# The yield-strain bound on dissipation dilution at fixed frequency

**Lecturer.** A string of constant thickness $h$ and width $w(x)$ is held under static tension and vibrates out of plane at angular frequency $\omega$. Let $E$ be Young's modulus, $\rho$ the density, and $e_{\max}$ the largest static tensile strain we permit. If $e_{\max}$ is the yield strain, what we derive is the yield-strain bound. With $Q_{\rm int}$ the quality factor of the material itself, the claim is

$$\frac{Q}{Q_{\rm int}}\le \Lambda,\qquad \Lambda=\frac{12\,E\,e_{\max}^2}{\rho h^2\omega^2},$$

in the thin-string limit, for every width profile.

**Student.** "Every width profile" is a strong claim. What do you assume?

**Lecturer.** Six premises.

1. The material is homogeneous and linearly elastic up to $e_{\max}$. The stress is uniaxial, along the string, and the static part is uniform over each cross-section.
2. Cross-sections stay plane and normal to the midline, and the kinetic energy is that of the transverse motion.
3. The width is positive and continuous, and the ends lie at fixed positions.
4. Each end is either clamped, $u=u'=0$, or hinged, $u=u''=0$, where $u(x)$ is the real amplitude of the deflection $u(x)\cos\omega t$. Neither kind of end exchanges energy with the string.
5. All loss comes from the material, through the complex modulus $E(1+i/Q_{\rm int})$ with time factor $e^{i\omega t}$. We work to first order in $1/Q_{\rm int}$, so the lossless mode shape may be used.
6. The amplitude is small, so energies are kept to second order in $u$.

The static axial force $T$ does not depend on $x$, because no axial load acts between the ends. The local static stress is therefore

$$\sigma(x)=\frac{T}{w(x)h}\le \sigma_m,\qquad \sigma_m=E e_{\max}.$$

## Where the dilution comes from

**Student.** The string stretches when it vibrates. Stretching strains the material, so why shouldn't all the stored energy be lossy?

**Lecturer.** Write out the strain. At height $z$ above the midplane, the strain added to the static one is

$$v'+\tfrac12u'^2\cos^2\omega t-z\,u''\cos\omega t ,$$

where $v$ is the axial displacement, itself of second order in $u$. The static stress does work on this strain. Integrated over the cross-section, the term in $z$ drops out and leaves $T\left(v'+\tfrac12u'^2\cos^2\omega t\right)$ per unit length. The integral of $v'$ along the string vanishes because the ends are fixed. At maximum deflection the tension therefore stores

$$W_T=\tfrac12\,T\int u'^2\,dx .$$

The term $-zu''$ also stores elastic energy of its own. Since $\int z^2\,dA=wh^3/12$, this bending energy is

$$W_b=\frac12\int \frac{E\,w\,h^3}{12}\,u''^2\,dx .$$

**Student.** Both are second order in $u$. You still haven't said why one is lossy and the other isn't.

**Lecturer.** Take a volume element whose strain is $\varepsilon_a\cos\omega t$. The complex modulus gives the stress $E\varepsilon_a(\cos\omega t-Q_{\rm int}^{-1}\sin\omega t)$. The work lost per cycle and volume is

$$\oint \text{stress}\;d\varepsilon
=\int_0^{2\pi}E\varepsilon_a\left(\cos\theta-\frac{\sin\theta}{Q_{\rm int}}\right)(-\varepsilon_a\sin\theta)\,d\theta=\frac{\pi E\varepsilon_a^2}{Q_{\rm int}} .$$

So loss is quadratic in the oscillating strain. The bending strain is first order in $u$, and its loss is second order. The stretching strain is already second order, so its own loss is fourth order. Its cross term with bending is odd in $z$ and integrates to zero over the cross-section. The static stress is constant in time, so its work over a closed cycle is zero. To second order, then, bending supplies all the loss:

$$\Delta W=\frac{\pi}{Q_{\rm int}}\int\frac{Ewh^3}{12}u''^2\,dx=\frac{2\pi W_b}{Q_{\rm int}} .$$

With the definition $Q=2\pi W/\Delta W$ and the total stored energy $W=W_T+W_b$,

$$D\equiv\frac{Q}{Q_{\rm int}}=\frac{W}{W_b}=1+\frac{W_T}{W_b}.$$

The tension stores energy without adding loss at this order. That is dissipation dilution.

## A tempting shortcut

**Student.** Then I can finish this in two lines. For a thin string I drop the bending force, so $Tu''=-\rho wh\omega^2u$. That gives $u''=-\rho\omega^2u/\sigma$. I put it into $W_b$, use $\sigma\le\sigma_m$, and your bound drops out.

**Lecturer.** Look at a clamped end. Your equation is linear and of second order. If $u=u'=0$ at one end, what is its solution?

**Student.** Zero everywhere. So my equation can't satisfy a clamp, and the bending that the clamp forces on the string is missing from my $W_b$.

**Lecturer.** Extra bending could only add to $W_b$, you might say, but then the mode shape has changed as well and the comparison needs a proof. Let's find an argument that never drops the bending force. We need one more relation. In a lossless mode the energy at maximum deflection equals the kinetic energy at the passage through zero:

$$W=W_T+W_b=\tfrac12\,\omega^2\rho h\int w\,u^2\,dx .$$

This is where the frequency enters.

## The inequality

**Student.** So now there are three integrals, over $wu^2$, $u'^2$ and $wu''^2$. You know nothing about the mode shape. How can you relate them?

**Lecturer.** By one integration by parts and the Cauchy–Schwarz inequality. Both kinds of end have $u=0$, so

$$\int u'^2\,dx=\left[u\,u'\right]-\int u\,u''\,dx=-\int u\,u''\,dx .$$

Multiply by $T$ and split the integrand with the width:

$$2W_T=-\int\left(\sqrt w\,u\right)\left(\frac{T\,u''}{\sqrt w}\right)dx
\le\left(\int w\,u^2dx\right)^{1/2}\left(\int\frac{T^2}{w}\,u''^2dx\right)^{1/2}.$$

**Student.** The width now sits in the denominator of the last integral, but in the numerator of the bending energy. A narrow section seems to spoil the match.

**Lecturer.** That's where the stress limit does its work. Since $T/w=h\sigma\le h\sigma_m$,

$$\frac{T^2}{w}=w\left(\frac{T}{w}\right)^2\le w\,h^2\sigma_m^2 .$$

Hence

$$(2W_T)^2\le h^2\sigma_m^2\int w\,u^2dx\int w\,u''^2dx .$$

Both integrals can be written as energies:

$$\int w\,u^2dx=\frac{2W}{\rho h\omega^2},\qquad \int w\,u''^2dx=\frac{12\,(2W_b)}{E h^3}.$$

Substitute them and cancel the common factor 4:

$$W_T^2\le \frac{12\,\sigma_m^2}{E\rho h^2\omega^2}\,W\,W_b=\Lambda\,W\,W_b ,$$

because $\sigma_m^2/E=Ee_{\max}^2$. Now divide by $W_b^2$ and use $W_T/W_b=D-1$ and $W/W_b=D$:

$$\boxed{(D-1)^2\le\Lambda D}$$

**Student.** Can you divide by $W_b$? It might vanish.

**Lecturer.** If $W_b=0$, then $u''=0$ throughout, so $u$ is a straight line. It is zero at both ends, so it is zero everywhere and there is no mode.

**Student.** Fine. But the box isn't the result you promised. You promised $D\le\Lambda$.

**Lecturer.** Divide the boxed inequality by $D$ and rearrange:

$$D\le\Lambda+2-\frac1D<\Lambda+2 .$$

Therefore

$$\frac D\Lambda<1+\frac2\Lambda .$$

The thin-string limit means $h\to0$ with $\omega$, $E$, $\rho$ and $e_{\max}$ held fixed. Then $\Lambda$ grows as $1/h^2$, and the right side tends to 1. In this sense $Q/Q_{\rm int}\le\Lambda$ is the leading-order bound. At finite thickness the boxed inequality is the one to use. Solved for $D$, it reads

$$D\le D_{\max}=1+\frac\Lambda2+\sqrt{\Lambda+\frac{\Lambda^2}{4}} .$$

## Can a taper beat it?

**Student.** Suppose I narrow the string where the mode bends. The tension is the same all along, so the stress rises there and the dilution should improve. Doesn't that defeat a bound?

**Lecturer.** The narrow section is where $\sigma$ is largest, and that section must still obey $\sigma\le\sigma_m$. The bound already credits the whole string with the stress $\sigma_m$. A taper may help a string whose wide parts are limited to a lower stress, but it cannot carry $D$ past $D_{\max}$ at the same frequency.

**Student.** Then which profile reaches $D_{\max}$?

**Lecturer.** We used two inequalities, and both must become equalities. Cauchy–Schwarz requires $u''=-\kappa\,w\,u$ with a constant $\kappa$. The stress step requires $\sigma=\sigma_m$ wherever $u''\ne0$. By the first condition, $u''$ vanishes only at the zeros of $u$, which are isolated points. By continuity the stress equals $\sigma_m$ everywhere, and so the width is constant.

**Student.** So a uniform string, and $u$ is a sinusoid. What happens at the ends?

**Lecturer.** You answered that earlier. With $u=u'=0$ at an end, $u''=-\kappa wu$ has the zero solution alone. A clamped string therefore stays strictly below $D_{\max}$. Equality needs ends that force no bending, and I take this as the definition of an ideal soft clamp: zero displacement and zero bending moment, $u=u''=0$.

## The uniform, ideally soft-clamped string

**Student.** Show me that it is really a mode, and that it gives the same number.

**Lecturer.** For constant width, put $I=wh^3/12$ and $\mu=\rho wh$. Making the difference of potential and kinetic energy stationary gives the mode equation

$$EI\,u''''-T\,u''=\mu\omega^2u .$$

Try $u=\sin kx$ on $0\le x\le L$ with $kL=n\pi$ and $n$ a positive integer. Then $u$ and $u''$ vanish at both ends, and the equation requires

$$EI\,k^4+T\,k^2=\mu\omega^2 .$$

The integrals of $\sin^2kx$ and $\cos^2kx$ over the string are both $L/2$, so $W_T/W_b=Tk^2/(EIk^4)$ and

$$D=1+\frac{T}{EI\,k^2}.$$

Set $r=T/(EIk^2)$. With $\sigma=\sigma_m$ we have $T=\sigma_mwh$, so

$$\Lambda=\frac{T^2}{EI\,\mu\omega^2}=\frac{T^2}{EI\,(EIk^4+Tk^2)}=\frac{r^2}{1+r}=\frac{(D-1)^2}{D}.$$

The boxed inequality holds with the equals sign.

**Student.** Then I have you. Equality means $D=\Lambda+2-1/D$, and $D>1$. So $D>\Lambda$. Your ideal string violates the bound you announced!

**Lecturer.** At finite thickness it does exceed $\Lambda$, by $2-1/D$, which lies between 1 and 2. That is why the statement $D\le\Lambda$ carries the words "in the thin-string limit". In that limit $D/\Lambda\to1$, so the ideal string attains the leading-order bound.

## Is the bound out of reach for clamps?

**Student.** I still object to the hinges. If I insist on clamps, perhaps a much lower bound holds.

**Lecturer.** It doesn't. Keep the uniform string at stress $\sigma_m$, keep $h$ and $\omega$ fixed, and clamp it at $x=\pm L/2$. Let $k$ be the same wavenumber as before and define $q$ by $q^2=k^2+T/(EI)$. Then $k^2q^2=\mu\omega^2/(EI)$, and both $\cos kx$ and $\cosh qx$ solve the mode equation. The combination

$$u=\frac{\cos kx}{\cos(kL/2)}-\frac{\cosh qx}{\cosh(qL/2)}$$

vanishes at the ends. Its slope vanishes there too if

$$k\tan\frac{kL}{2}=-q\tanh\frac{qL}{2}.$$

**Student.** That restricts $L$. Are there long strings among the solutions?

**Lecturer.** On each branch the tangent runs through all real values, while the right side stays bounded and continuous. So each branch with $L>0$ throughout contains a solution, and the lengths are unbounded. The condition also gives $1/\cos^2(kL/2)=1+\tan^2(kL/2)\le1+q^2/k^2$, so the prefactor of the cosine stays bounded.

Now let $L$ grow through these solutions. The cosine contributes

$$\frac{1}{\cos^2(kL/2)}\left(\frac L2+\frac{\sin kL}{2k}\right)$$

to $\int u^2dx$, and $k^4$ times as much to $\int u''^2dx$. The hyperbolic part obeys

$$0<\int_{-L/2}^{L/2}\frac{\cosh qx}{\cosh(qL/2)}\,dx=\frac2q\tanh\frac{qL}2<\frac2q ,$$

and its integrand is at most 1, so the integral of its square is also below $2/q$. The square and the cross term thus contribute amounts that stay bounded as $L$ grows. The parts proportional to $L$ win, and

$$D=\frac{\mu\omega^2\int u^2dx}{EI\int u''^2dx}\;\longrightarrow\;\frac{\mu\omega^2}{EI\,k^4}=\frac{q^2}{k^2}=1+\frac{T}{EI\,k^2}.$$

This is the value of the ideally soft-clamped string.

**Student.** So the clamps cost a fixed amount of bending, and a long string spreads it over many half-waves.

**Lecturer.** Yes. At fixed frequency, clamped strings come as close to $D_{\max}$ as you like without reaching it. No smaller bound holds for them under these premises.

## One string in numbers

**Student.** Give me a case: an indium gallium phosphide string, 70 nm thick, vibrating at 800 kHz.

**Lecturer.** I'll use a model of that string with assumed parameters: $E$ = 100 GPa, $\rho$ = 4500 kg/m³ and $e_{\max}$ = 1 %. The results belong to this model. The permitted stress is $\sigma_m=Ee_{\max}$ = 1 GPa, and $\omega=2\pi f$ turns the given frequency $f$ into an angular one. The thin-string bound is

$\Lambda$ = 2.15 × 10⁵.

**Student.** And the correction for finite thickness?

**Lecturer.** The relative excess over $\Lambda$ is below $2/\Lambda$ = 9.3 × 10⁻⁶. For the length of the ideal string with one half-wave, we solve $EIk^4+Tk^2=\mu\omega^2$ for its positive root. With $a=12\sigma_m/(Eh^2)$ and $b=12\rho\omega^2/(Eh^2)$ this is

$$k^2=\frac{2b}{a+\sqrt{a^2+4b}},\qquad L=\frac{\pi}{k}.$$

The length comes to 295 µm. Uniformly stressed to $\sigma_m$ and ideally soft-clamped, this model string has $Q/Q_{\rm int}$ = 2.15 × 10⁵, equal to $D_{\max}$. No other width profile of the same thickness, material parameters and stress limit exceeds that value at 800 kHz.

$D/D_{\max}$ is plotted against the length in half-waves, $kL/\pi$, for the same model string with clamped ends, uniformly stressed to $\sigma_m$, with the thickness fixed at 70 nm and the frequency at 800 kHz. The lengths that the clamps allow are discrete points on the smooth curve. A short clamped string stays far below the bound, half of it is reached only at about 295 half-waves, and much longer strings approach the ideally soft-clamped value.

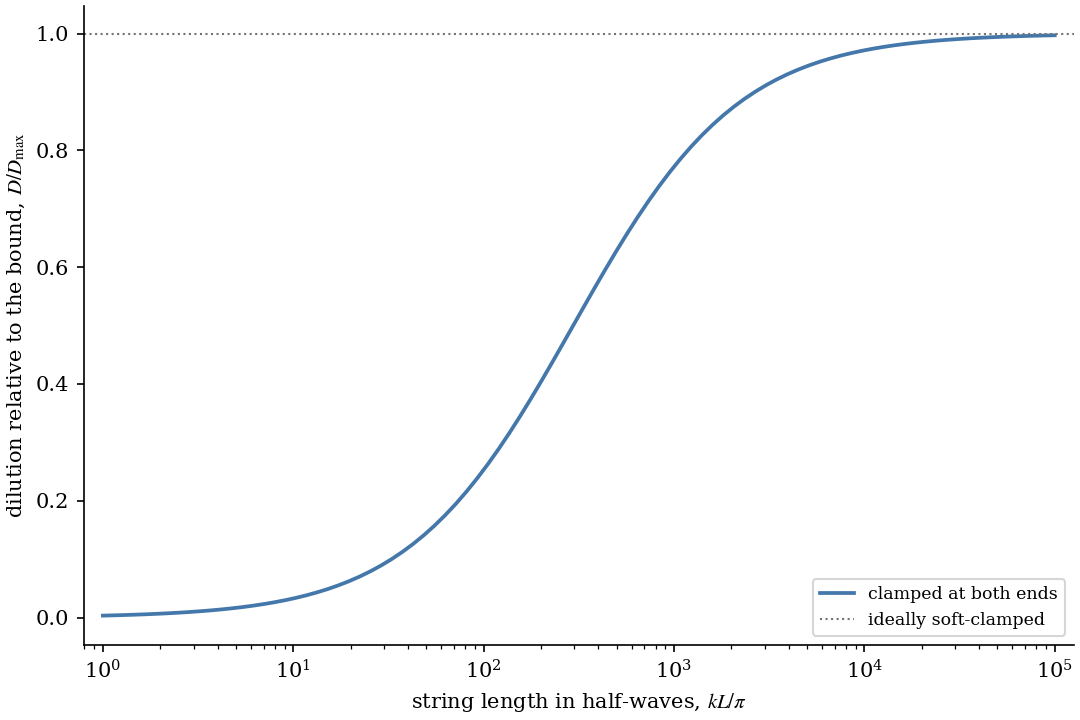

